**The result.** Let the threshold be $V_T=V_0-R$ with roll-off $R=C\,e^{-L/2\lambda(t)}$, where $V_0$ and $C$ do not depend on gate length $L$ or body thickness $t$. For independent errors with standard deviations $\sigma_L,\sigma_t$, to first order,

$$\sigma_V=\frac{R}{2\lambda}\sqrt{\sigma_L^2+\left(\frac{L}{\lambda}\right)^2\lambda'^2\sigma_t^2},\qquad \lambda'=\frac{d\lambda}{dt}.$$

**Why two terms.** $\partial R/\partial L=-R/2\lambda$ and $\partial R/\partial t=RL\lambda'/2\lambda^2$. Independence removes the cross term, so the squares add.

**Where $\lambda(t)$ comes from.** Take a charge-free double-gate body with a parabolic potential across it, mid-plane value $\phi_c$ and surface value $\phi_s$. With gate potential $V_g$ (flat-band shift included) and a purely transverse oxide field, Gauss's law gives $4\varepsilon_s(\phi_s-\phi_c)/t=\varepsilon_{ox}(V_g-\phi_s)/t_{ox}$. Laplace's equation at mid-plane reads $\phi_c''=-8(\phi_s-\phi_c)/t^2$. Eliminating $\phi_s$,

$$\phi_c''=\frac{\phi_c-V_g}{\lambda^2},\qquad \lambda^2=at+\frac{t^2}{8},\qquad a=\frac{\varepsilon_s t_{ox}}{2\varepsilon_{ox}}.$$

**Dimensions.** Among the parameters of $\sigma_V$, $C$ carries volts and the others are lengths or ratios, so $\sigma_V/C$ depends on length ratios. With $u=L/2\lambda$ and $p=t\lambda'/\lambda$,

$$\frac{\sigma_V}{C}=\sqrt{S_L^2\frac{\sigma_L^2}{L^2}+S_t^2\frac{\sigma_t^2}{t^2}},\quad S_L=ue^{-u},\quad S_t=pS_L,\quad p=\frac{4a+t}{8a+t}.$$

Thus $\sigma_V$ is linear in $C$ at every size.

**Limits of geometry.** The errors tend to zero first; the other parameters stay fixed. Write $u_0=L/2\sqrt{at}$ and $u_1=\sqrt2L/t$.

| Limit | $S_L$ | $S_t$ |
|---|---|---|
| $L\to0$ | $u(1-u)$ | $pu(1-u)$ |
| $L\to\infty$ | $e^{-u+\ln u}$ | $pe^{-u+\ln u}$ |
| $t\to0$ | $u_0e^{-u_0}\left(1+\frac{L\sqrt t}{32a^{3/2}}\right)$ | $\frac12u_0e^{-u_0}\left(1+\frac{L\sqrt t}{32a^{3/2}}\right)$ |
| $t\to\infty$ | $u_1\left(1-\frac{4a+\sqrt2L}{t}\right)$ | $u_1\left(1-\frac{8a+\sqrt2L}{t}\right)$ |
| $a\to0$ | $u_1e^{-u_1}\left[1+(u_1-1)\frac{4a}{t}\right]$ | $u_1e^{-u_1}\left[1+(u_1-2)\frac{4a}{t}\right]$ |
| $a\to\infty$ | $u_0(1-u_0)$ | $\frac12u_0(1-u_0)$ |

For $L\to\infty$, $\ln u$ is the correction to the exponent $-u$.

**Limits of the errors.** Let $q=L\lambda'\sigma_t/(\lambda\sigma_L)$. Then $\sigma_V=(R\sigma_L/2\lambda)\sqrt{1+q^2}$, where the root tends to $1+q^2/2$ for small $q$ and to $q+1/(2q)$ for large $q$.

**Crossovers.** The two terms of $\lambda^2$ are equal at $t=8a$, where $p=3/4$. $S_L$ peaks at $u=1$, or $L=2\lambda$. The two errors contribute equally at $q=1$, or $L=L_c=\lambda\sigma_L/(\lambda'\sigma_t)$.

**What "small" means.** For a Gaussian length error alone, put $s=\sigma_L/2\lambda$. The lognormal variance $R^2(e^{2s^2}-e^{s^2})$ gives $\sigma_V=Rs(1+3s^2/4+\dots)$, so the first-order result requires $3s^2/4\ll1$.

**InGaAs model at $L=$ 25 nm.** Assumed values are $t=$ 7 nm, $t_{ox}=$ 4 nm, $\varepsilon_s/\varepsilon_0=$ 14, $\varepsilon_{ox}/\varepsilon_0=$ 20, $C=$ 1 V, $\sigma_L=$ 1 nm and $\sigma_t=$ 0.3 nm.

| Quantity | Value |
|---|---|
| $\lambda$ | 3.99 nm |
| $u$ | 3.13 |
| $p$ | 0.692 |
| $R$ | 43.6 mV |
| Length part of $\sigma_V$ | 5.46 mV |
| Thickness part of $\sigma_V$ | 4.05 mV |
| $\sigma_V$ | 6.80 mV |
| Crossover $t=8a$ | 11.2 nm |
| Peak $L=2\lambda$ | 7.98 nm |
| Crossover $L_c$ | 33.7 nm |
| $3s^2/4$ | 0.0118 |

The model device lies below $L_c$, so length error contributes more than thickness error. It lies above $L=2\lambda$, so at fixed relative errors a longer gate lowers $\sigma_V$.

The length part of $\sigma_V$ falls steadily as the gate gets longer, while the thickness part first rises to a peak at $L=2\lambda$ and overtakes the length part at $L_c=$ 33.7 nm. The curves show both parts and the total $\sigma_V$ against $L$, with the absolute errors $\sigma_L=$ 1 nm and $\sigma_t=$ 0.3 nm, the body thickness $t=$ 7 nm and the other model values above held fixed.

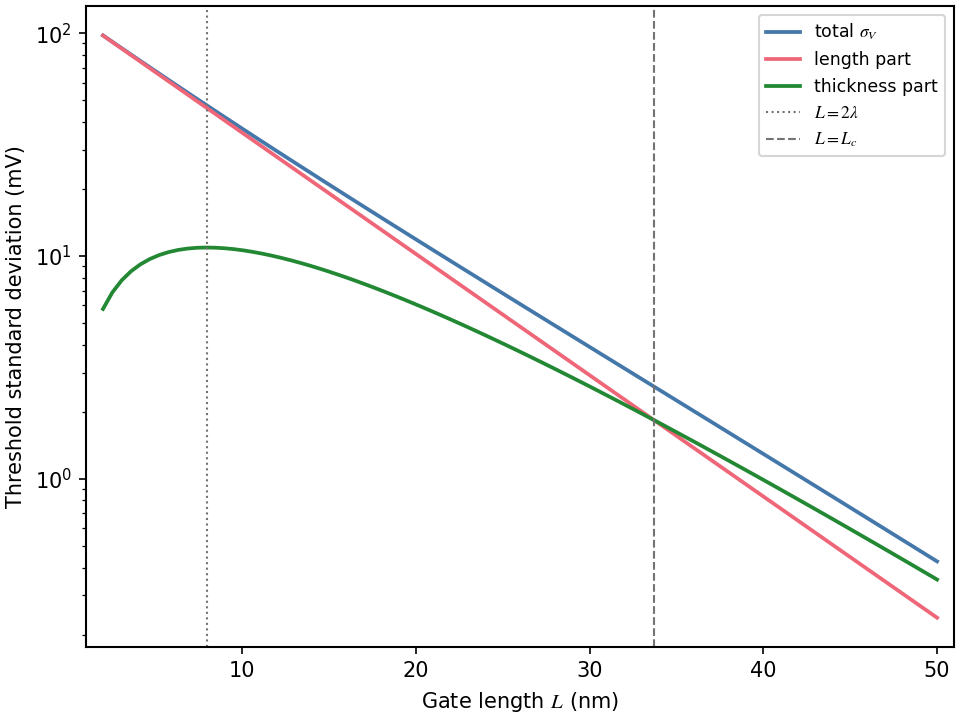

